\section*{High-order splitting of Mathieu pairs}

\subsection*{1. Premises and notation}

Mathieu's equation with a real parameter $q$,
\begin{equation}\label{mathieu}
y''+(\lambda-2q\cos 2x)\,y=0 ,
\end{equation}
taken with $y(x+2\pi)=y(x)$, is the eigenvalue problem $Hy=\lambda y$ for
\begin{equation}
H=H_0+qV,\qquad H_0=-\frac{d^2}{dx^2},\qquad V=2\cos 2x .
\end{equation}
In the orthonormal basis $|n\rangle=e^{inx}/\sqrt{2\pi}$, with $n$ an integer,
\begin{equation}\label{basis}
H_0|n\rangle=n^2|n\rangle,\qquad V|n\rangle=|n+2\rangle+|n-2\rangle .
\end{equation}
The matrix of $H$ is real and symmetric. The perturbation is bounded, with norm $\|V\|=\max|2\cos 2x|=2$, so the spectrum stays discrete.

At $q=0$ each level $r^2$ with $r=1,2,\dots$ is doubly degenerate, with states $|r\rangle$ and $|{-r}\rangle$. We seek the splitting of this pair. Throughout, $r$ is fixed and $O(\cdot)$ refers to $q\to0$; the constants implied may depend on $r$.

\subsection*{2. Symmetry and labels}

By \eqref{basis}, $V$ changes $n$ by $\pm2$. Even and odd $n$ therefore form two uncoupled chains, each with site energies $n^2$ and nearest-neighbour hopping $q$. The reflection $x\to-x$ maps $|n\rangle$ to $|{-n}\rangle$ and commutes with $H$. It divides each chain into a cosine sector and a sine sector, and within each of these four sectors the unperturbed levels are simple.

Number the eigenvalues of a sector in ascending order. Let $a_r(q)$, $r\ge0$, be the one that belongs to $\cos rx$ at $q=0$, and $b_r(q)$, $r\ge1$, the one that belongs to $\sin rx$. Define the splitting and the mean
\begin{equation}
\Delta_r=a_r-b_r,\qquad \bar\lambda_r=\tfrac12(a_r+b_r).
\end{equation}
By the min--max principle, a bounded perturbation moves each ordered eigenvalue by at most its norm. Hence $a_r$ and $b_r$ are continuous in $q$, and both lie in the interval
\begin{equation}\label{interval}
|\lambda-r^2|\le 2|q| .
\end{equation}
The distance from $r^2$ to the nearest other unperturbed level of the same chain is
\begin{equation}
g_1=8,\qquad g_r=r^2-(r-2)^2=4(r-1)\quad(r\ge2).
\end{equation}
For the reduction that follows we assume
\begin{equation}\label{small}
4|q|<g_r .
\end{equation}

\subsection*{3. Reduction to two states}

Work in the chain that contains $\pm r$. Let $P=|r\rangle\langle r|+|{-r}\rangle\langle{-r}|$ and $Q=1-P$. Since $H_0$ is diagonal, $QHP=qQVP$. Projecting $H\psi=\lambda\psi$ gives
\begin{equation}\label{projP}
(\lambda-PHP)\,P\psi=q\,PVQ\psi ,
\end{equation}
\begin{equation}\label{projQ}
(\lambda-QHQ)\,Q\psi=q\,QVP\psi .
\end{equation}
Denote by $G(\lambda)$ the inverse of $\lambda-QHQ$ on the range of $Q$, extended by zero on the range of $P$. Its Neumann series is
\begin{equation}\label{neumann}
G=\sum_{k=0}^{\infty}(qRV)^kR,\qquad
R=\sum_{n\ne\pm r}\frac{|n\rangle\langle n|}{\lambda-n^2}.
\end{equation}
For $|\lambda-r^2|<g_r$ we have $\|R\|\le1/(g_r-|\lambda-r^2|)$. The series thus converges in norm when $|\lambda-r^2|+2|q|<g_r$, and \eqref{small} ensures this on the whole interval \eqref{interval}. In its region of convergence $G$ is analytic in $\lambda$ and $q$, so its expansion in $q$ may be differentiated with respect to $\lambda$.

Equation \eqref{projQ} gives $Q\psi=qGVP\psi$. In particular $P\psi\ne0$, for otherwise $\psi$ would vanish. Insertion in \eqref{projP} yields
\begin{equation}\label{heff}
H_{\rm eff}(\lambda)\,P\psi=\lambda\,P\psi,\qquad
H_{\rm eff}=\begin{pmatrix} r^2+U & T\\ T & r^2+U\end{pmatrix},
\end{equation}
in the basis $|r\rangle,|{-r}\rangle$, where
\begin{equation}\label{UT}
U(\lambda)=q^2\langle r|VGV|r\rangle,\qquad
T(\lambda)=q\langle{-r}|V|r\rangle+q^2\langle{-r}|VGV|r\rangle .
\end{equation}
The diagonal entries are equal by reflection symmetry. The off-diagonal entries are equal because the matrices are real and symmetric.

For a cosine solution $P\psi\propto|r\rangle+|{-r}\rangle$, and for a sine solution $P\psi\propto|r\rangle-|{-r}\rangle$. Therefore
\begin{equation}\label{implicit}
a_r=r^2+U(a_r)+T(a_r),\qquad b_r=r^2+U(b_r)-T(b_r).
\end{equation}
Subtract the two equations. By the mean value theorem, $U(a_r)-U(b_r)=U'(\xi)\Delta_r$ for some $\xi$ between $b_r$ and $a_r$; the prime means $\partial/\partial\lambda$. This gives
\begin{equation}\label{master}
\Delta_r=\frac{T(a_r)+T(b_r)}{1-U'(\xi)} .
\end{equation}
From $G'=-G^2$ follows $U'=-q^2\|GV|r\rangle\|^2\le0$, so the denominator is at least 1, and it equals $1+O(q^2)$. The diagonal term $U$ thus rescales the splitting but cannot generate it. The order of $\Delta_r$ is the order of $T$.

\subsection*{4. The chain from $+r$ to $-r$}

Insert \eqref{neumann} in \eqref{UT}. Each term becomes a path along the chain, with steps $\pm2$ and with intermediate sites different from $\pm r$. A step carries a factor $q$, and an intermediate site $n$ carries a factor $1/(\lambda-n^2)$. The paths of $U$ return to $r$; those of $T$ run from $r$ to $-r$.

A path of $T$ with $s$ upward steps needs $r+s$ downward steps to cover the distance $2r$, so it is of order $q^{r+2s}$. No path has fewer than $r$ steps, and a single path has $r$ steps:
\begin{equation}
r\to r-2\to r-4\to\dots\to-r+2\to-r .
\end{equation}
Its intermediate sites are $n_j=r-2j$ with $j=1,\dots,r-1$. At $\lambda=r^2$ their denominators are
\begin{equation}\label{denoms}
d_j=r^2-(r-2j)^2=4j(r-j).
\end{equation}
Each is positive, since each intermediate site lies below the pair in energy. As $j$ runs from 1 to $r-1$, so does $r-j$, in reverse. Hence
\begin{equation}\label{D0}
D_0\equiv\prod_{j=1}^{r-1}d_j=4^{r-1}\,[(r-1)!]^2=\bigl[2^{r-1}(r-1)!\bigr]^2 ,
\end{equation}
and the shortest path contributes $q^r/D_0$ to $T(r^2)$. For $r=1$ the product is empty and $D_0=1$.

The longer paths can be summed in closed form. Removing the sites $\pm r$ cuts the chain into two outer tails and the inner segment $n_1,\dots,n_{r-1}$, and $G$ does not connect these pieces. The inner segment is the one piece adjacent to both $r$ and $-r$. On it, for $r\ge2$, $\lambda-QHQ$ is the tridiagonal matrix $M$ of size $r-1$ with
\begin{equation}\label{M}
M_{jj}=d_j+\delta,\qquad M_{j,j+1}=M_{j+1,j}=-q,\qquad \delta=\lambda-r^2 .
\end{equation}
Thus $T=q^2(M^{-1})_{r-1,1}$. Deleting the first row and the last column of $M$ leaves a triangular matrix with $r-2$ diagonal entries $-q$. The cofactor is $(-1)^r(-q)^{r-2}=q^{r-2}$, and Cramer's rule gives
\begin{equation}\label{Tclosed}
T(\lambda)=\frac{q^r}{D(\lambda)},\qquad D=\det M .
\end{equation}
For $r=1$ there is no inner segment. The direct term in \eqref{UT} gives $T=q$, which is \eqref{Tclosed} with $D=1$.

\subsection*{5. Leading splitting}

Let $r\ge2$. Both $U$ and $T$ are then $O(q^2)$, so \eqref{implicit} shows that $\delta=O(q^2)$ at $\lambda=a_r$ and at $\lambda=b_r$. In the determinant of a tridiagonal matrix the off-diagonal entries occur in pairs $M_{j,j+1}M_{j+1,j}=q^2$. Hence $D=D_0+O(q^2)$ at both eigenvalues. For $r=1$, $D=D_0$ by definition. Equations \eqref{master} and \eqref{Tclosed} now give, for each $r\ge1$,
\begin{equation}\label{result}
\boxed{\;a_r-b_r=\frac{2\,q^r}{\bigl[2^{r-1}(r-1)!\bigr]^2}\,\bigl[1+O(q^2)\bigr]\;}
\end{equation}
The factor 2 arises because $T$ raises one member of the pair and lowers the other. The expansions of $a_r$ and $b_r$ agree through order $q^{r-1}$ and first differ at order $q^r$. Writing $\Delta_r^{(0)}=2q^r/D_0$ for the leading term, we have
\begin{equation}\label{ratio}
\Delta_1^{(0)}=2q,\qquad \Delta_2^{(0)}=\frac{q^2}{2},\qquad \Delta_3^{(0)}=\frac{q^3}{32},\qquad
\frac{\Delta_{r+1}^{(0)}}{\Delta_r^{(0)}}=\frac{q}{4r^2}.
\end{equation}

For small positive $q$, \eqref{result} gives $a_r>b_r$. This order persists for all $q>0$. To see it, note that the components $c_n$ of an eigenvector obey
\begin{equation}
q\,(c_{n+2}+c_{n-2})=(\lambda-n^2)\,c_n .
\end{equation}
Let $c$ and $\tilde c$ be eigenvectors of one chain with the same $\lambda$, and let $q\ne0$. The recurrence makes $c_n\tilde c_{n+2}-c_{n+2}\tilde c_n$ independent of $n$. This quantity tends to zero as $n\to\infty$, because the vectors are normalisable. It therefore vanishes, and $c$ and $\tilde c$ are proportional. Eigenvalues of one chain consequently cannot meet at $q\ne0$, and continuity preserves their order:
\begin{equation}\label{order}
a_0<b_2<a_2<b_4<\cdots,\qquad b_1<a_1<b_3<a_3<\cdots\qquad(q>0).
\end{equation}

\subsection*{6. The first correction}

Three effects contribute to the relative correction of order $q^2$: the denominator of \eqref{master}, the shift of $\lambda$ inside $D$, and the hopping within the inner segment. Take $r\ge2$ first.

\paragraph{Diagonal term.} A returning path has an even number of steps, and the two shortest visit $r+2$ or $r-2$. Thus
\begin{equation}\label{U}
U(\lambda)=q^2\left[\frac1{\lambda-(r+2)^2}+\frac1{\lambda-(r-2)^2}\right]+O(q^4).
\end{equation}
At $\lambda=r^2+O(q^2)$ the denominators are $-4(r+1)$ and $4(r-1)$, up to $O(q^2)$. It follows that
\begin{equation}\label{Uvalues}
U=\frac{q^2}{2(r^2-1)}+O(q^4),\qquad
U'=-\frac{(r^2+1)\,q^2}{8(r^2-1)^2}+O(q^4).
\end{equation}
Add the two equations \eqref{implicit}. The difference $T(a_r)-T(b_r)$ is $O(q^{2r})$, since $T'$ and $\Delta_r$ are each $O(q^r)$. As $2r\ge4$,
\begin{equation}\label{mean}
\bar\lambda_r=r^2+\frac{q^2}{2(r^2-1)}+O(q^4).
\end{equation}

\paragraph{Determinant.} The permutations that contribute to $\det M$ are products of disjoint exchanges of neighbours. Each exchange replaces two adjacent diagonal factors by $-q^2$. With $\delta=O(q^2)$,
\begin{equation}\label{Dexp}
D=D_0\bigl[1+\delta S_1-q^2S_2+O(q^4)\bigr],\qquad
S_1=\sum_{j=1}^{r-1}\frac1{d_j},\qquad S_2=\sum_{j=1}^{r-2}\frac1{d_jd_{j+1}} .
\end{equation}
Put $L=\sum_{j=1}^{r-1}1/j$. The partial fractions $1/[j(r-j)]=[1/j+1/(r-j)]/r$ give
\begin{equation}
S_1=\frac{L}{2r}.
\end{equation}
For $S_2$ use $(j+1)(r-j)-j(r-1-j)=r$, which implies
\begin{equation}
\frac1{d_jd_{j+1}}=\frac1{16r}\left[\frac1{j(r-1-j)}-\frac1{(j+1)(r-j)}\right].
\end{equation}
By partial fractions again, the first term in the bracket sums to $2[L-1/(r-1)]/(r-1)$ and the second to $2(L-1)/(r+1)$. Collecting the terms with and without $L$,
\begin{equation}\label{S2}
S_2=\frac{L}{4r(r^2-1)}+\frac{r-3}{8(r+1)(r-1)^2}.
\end{equation}
At $r=2$ this vanishes, as the empty sum must.

\paragraph{Assembly.} To the order kept, $1/D$ is linear in $\delta$. The sum $T(a_r)+T(b_r)$ therefore contains the mean shift $\bar\lambda_r-r^2$ of \eqref{mean}:
\begin{equation}
T(a_r)+T(b_r)=\frac{2q^r}{D_0}\left[1-\frac{q^2S_1}{2(r^2-1)}+q^2S_2+O(q^4)\right].
\end{equation}
The terms in $L$ cancel, and the bracket becomes $1+q^2(r-3)(r+1)/[8(r^2-1)^2]+O(q^4)$. Divide by $1-U'$, taken from \eqref{Uvalues}. The coefficient of $q^2$ is then
\begin{equation}
\frac{(r-3)(r+1)-(r^2+1)}{8(r^2-1)^2}=-\frac{r+2}{4(r^2-1)^2}.
\end{equation}

For $r=1$ the site $r-2=-1$ belongs to the pair, so $U=q^2/(\lambda-9)+O(q^4)$. Its difference quotient between $b_1$ and $a_1$ is
\begin{equation}
U'(\xi)=-\frac{q^2}{(a_1-9)(b_1-9)}+O(q^4)=-\frac{q^2}{64}+O(q^4),
\end{equation}
where we used $a_1=1+q+O(q^2)$ and $b_1=1-q+O(q^2)$ from \eqref{implicit}. With $T=q$, both cases take the form
\begin{equation}\label{corrected}
\Delta_r=\Delta_r^{(0)}\bigl[1-\kappa_rq^2+O(q^4)\bigr],\qquad
\kappa_1=\frac1{64},\qquad \kappa_r=\frac{r+2}{4(r^2-1)^2}\quad(r\ge2).
\end{equation}
Since $\kappa_r>0$, the leading term overestimates $|\Delta_r|$ at small nonzero $q$.

\subsection*{7. Cooper-pair box}

The model is a superconducting island of total capacitance $C$ with no quasiparticles. Its states $|N\rangle$ are labelled by the integer number of excess Cooper pairs. With charging energy $E_C=e^2/2C$, Josephson energy $E_J>0$ and offset charge $n_g$ in units of $2e$,
\begin{equation}\label{box}
H_{\rm box}=\sum_N\Bigl[4E_C(N-n_g)^2|N\rangle\langle N|
-\frac{E_J}{2}\bigl(|N+1\rangle\langle N|+|N\rangle\langle N+1|\bigr)\Bigr].
\end{equation}
Call its levels $E_0<E_1<\cdots$. The relabellings $N\to N+1$ and $N\to-N$ show that each $E_m(n_g)$ is even and has period 1.

Multiplying $|N\rangle$ by $(-1)^N$ reverses the sign of the hopping. Then $H_{\rm box}/E_C$ has the form \eqref{basis}, with
\begin{equation}\label{map}
n=2(N-n_g),\qquad \lambda=\frac{E}{E_C},\qquad q=\frac{E_J}{2E_C}.
\end{equation}
At $n_g=0$ this is the even chain, and at $n_g=\frac12$ the odd chain. The order \eqref{order} identifies the levels:
\begin{equation}\label{edges}
\bigl(E_m(0),\,E_m(\tfrac12)\bigr)=E_C\times
\begin{cases}(a_m,\;b_{m+1}),& m\ \text{even},\\ (b_{m+1},\;a_m),& m\ \text{odd}.\end{cases}
\end{equation}
For general $n_g$, the series $y=\sum c_ne^{inx}$ solves \eqref{mathieu} with $y(x+\pi)=e^{-2\pi in_g}y(x)$. The functions $E_m(n_g)$ are thus the Bloch bands of a real, continuous, periodic potential in one dimension. By the oscillation theorem for Hill's equation they are monotonic on $0\le n_g\le\frac12$, rising for even $m$ and falling for odd $m$. Level $m$ therefore sweeps the range from $E_Ca_m$ to $E_Cb_{m+1}$.

\paragraph{Gaps.} Levels $r-1$ and $r$ come closest at $n_g=0$ for even $r$, and at $n_g=\frac12$ for odd $r$. Their smallest spacing is $\Gamma_r=E_C\Delta_r$. By \eqref{corrected} and \eqref{map},
\begin{equation}\label{gap}
\Gamma_r=\frac{E_J}{[(r-1)!]^2}\left(\frac{E_J}{8E_C}\right)^{r-1}\bigl[1-\kappa_rq^2+O(q^4)\bigr].
\end{equation}
The two degenerate charge states differ by $r$ Cooper pairs, and the shortest path of Section 4 transfers these pairs one at a time.

\paragraph{Charge dispersion.} Define $\epsilon_m=E_m(\frac12)-E_m(0)$. By \eqref{edges},
\begin{equation}
\frac{(-1)^m\epsilon_m}{E_C}=b_{m+1}-a_m=\bar\lambda_{m+1}-\bar\lambda_m-\tfrac12(\Delta_m+\Delta_{m+1}).
\end{equation}
For $m\ge2$, \eqref{mean} turns this into
\begin{equation}\label{dispersion}
\frac{|\epsilon_m|}{E_C}=2m+1-\frac{(2m+1)\,q^2}{2m(m+2)(m^2-1)}-\tfrac12(\Delta_m+\Delta_{m+1})+O(q^4).
\end{equation}
As $q\to0$ the dispersion of an upper level tends to the charging value $(2m+1)E_C$. The gaps that separate it from its neighbours vanish as $q^m$ and $q^{m+1}$.

\subsection*{8. Shape of the levels near a gap}

Let $r\ge2$ and $q>0$. Let $\eta$ be the displacement of $n_g$ from the point of closest approach, and take $\eta=O(q^r)$. The site energies become $(n-2\eta)^2$ with integer $n$. For small $q$ the other sites remain separated from the pair, so the reduction of Section 3 still applies.

The chain is invariant under $n\to-n$ combined with $\eta\to-\eta$. The diagonal entries of $H_{\rm eff}$ are therefore $(r\mp2\eta)^2+U(\lambda,\pm\eta)$. Both first derivatives of $U$ are $O(q^2)$, and $\eta^2=O(q^{r+2})$. The determinant is still $D_0+O(q^2)$, so $T=\Delta_r/2+O(q^{r+2})$.

Let $\lambda_*$ be the solution of $\lambda_*=r^2+U(\lambda_*,0)$ near $r^2$, which exists by the implicit function theorem. Put $u=\lambda-\lambda_*$. Then $u$ is an eigenvalue of the symmetric matrix
\begin{equation}
H_{\rm eff}-\lambda_*=\begin{pmatrix}-4r\eta&\Delta_r/2\\ \Delta_r/2&4r\eta\end{pmatrix}+O(q^2u)+O(q^{r+2}).
\end{equation}
Taking norms gives $u=O(q^r)$, so both remainders are $O(q^{r+2})$. They move the eigenvalues of the displayed matrix by at most that order. Setting $\eta=0$ shows that $\lambda_*=\bar\lambda_r+O(q^{r+2})$, and continuity in $\eta$ assigns the two roots to the two levels:
\begin{equation}\label{hyperbola}
\frac{E}{E_C}=\bar\lambda_r\pm\frac{\Delta_r}{2}\sqrt{1+\frac{\eta^2}{\eta_r^2}}+O(q^{r+2}),\qquad
\eta_r=\frac{\Delta_r}{8r}.
\end{equation}
The upper sign belongs to $E_r$ and the lower to $E_{r-1}$.

To leading order, the crossing of two charging parabolas with slopes $\pm4rE_C$ is thus rounded over a range $\eta_r$ of offset charge. At $|\eta|=\eta_r$ the spacing is $\sqrt2\,\Gamma_r$. At $\eta=0$ the two branches have zero slope and curvature
\begin{equation}\label{curvature}
\frac{\partial^2E}{\partial n_g^2}\simeq\pm\frac{32r^2E_C}{\Delta_r}.
\end{equation}
The rounded region narrows as $q^r$, and its curvature grows as $q^{-r}$.

\subsection*{9. Numerical illustration}

Take a model box with the assumed parameters $E_C/h=5$ GHz and $E_J/h=8$ GHz, where $h$ is Planck's constant. Then $q=0.80$. This is below $g_2/4=1$, so \eqref{small} holds for every pair.

The table lists $\Gamma_r/h$ three ways: from the leading term of \eqref{gap}, from \eqref{gap} with the factor $1-\kappa_rq^2$, and from numerical diagonalisation of \eqref{box} in the charge states $|N|\le10$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$r$ & $n_g$ & leading & corrected & diagonalised & unit\\
\hline
1 & $1/2$ & 8.0000 & 7.9200 & 7.9210 & GHz\\
2 & $0$ & 1.6000 & 1.4862 & 1.5002 & GHz\\
3 & $1/2$ & 80.000 & 79.000 & 78.989 & MHz\\
4 & $0$ & 1.7778 & 1.7702 & 1.7702 & MHz\\
5 & $1/2$ & 22.222 & 22.179 & 22.179 & kHz\\
6 & $0$ & 177.78 & 177.59 & 177.59 & Hz\\
\hline
\end{tabular}
\end{center}

In each row the leading term lies above the diagonalised value, and the correction reduces the error. For $r=3$ to $6$ the corrected value agrees with the diagonalised one to better than one part in a thousand.

The leading term of \eqref{gap} is compared with the diagonalised gap in the figure, for $r=2$, 3 and 4, as $E_J$ varies at fixed $E_C/h=5$ GHz. At small $q=E_J/2E_C$ both follow the power law $q^r$, a straight line of slope $r$ on the logarithmic axes, while at larger $q$ the diagonalised gaps fall below these lines. The vertical line marks $q=1$, where \eqref{small} ceases to hold for $r=2$.

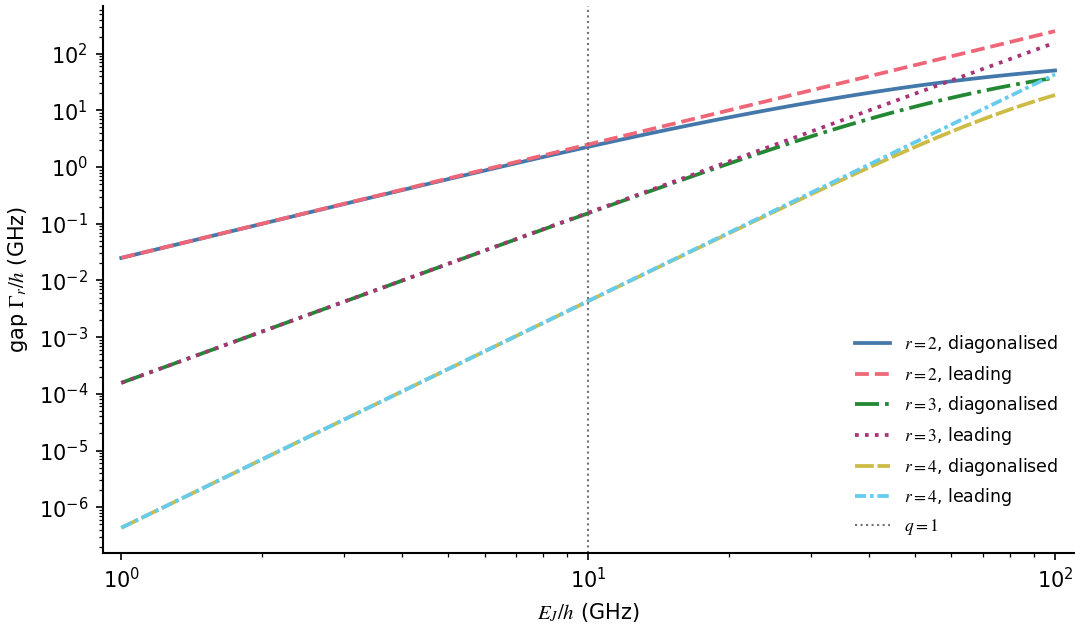

Consider level $m=3$, which falls from $E_Cb_4$ at $n_g=0$ to $E_Ca_3$ at $n_g=\frac12$. Equation \eqref{dispersion}, with the corrected splittings, gives $|\epsilon_3|/h=34.866$ GHz. Diagonalisation gives 34.865 GHz, and the charging value is $7E_C/h=35$ GHz.

At its lower end this level is separated from level 2 by $\Gamma_3/h=79$ MHz, and the extremum is rounded over $\eta_3=658$ parts per million of the period in $n_g$. At $\eta=\eta_3$, \eqref{hyperbola} predicts a spacing of 111.7 MHz, against 111.4 MHz from diagonalisation.

At its upper end the level is separated from level 4 by $\Gamma_4/h=1.77$ MHz, and the extremum is rounded over $\eta_4=11.1$ parts per million of the period. Going from $r=3$ to $r=4$ reduces the gap by a factor of 44.6, compared with $36/q=45$ from the leading ratio \eqref{ratio}.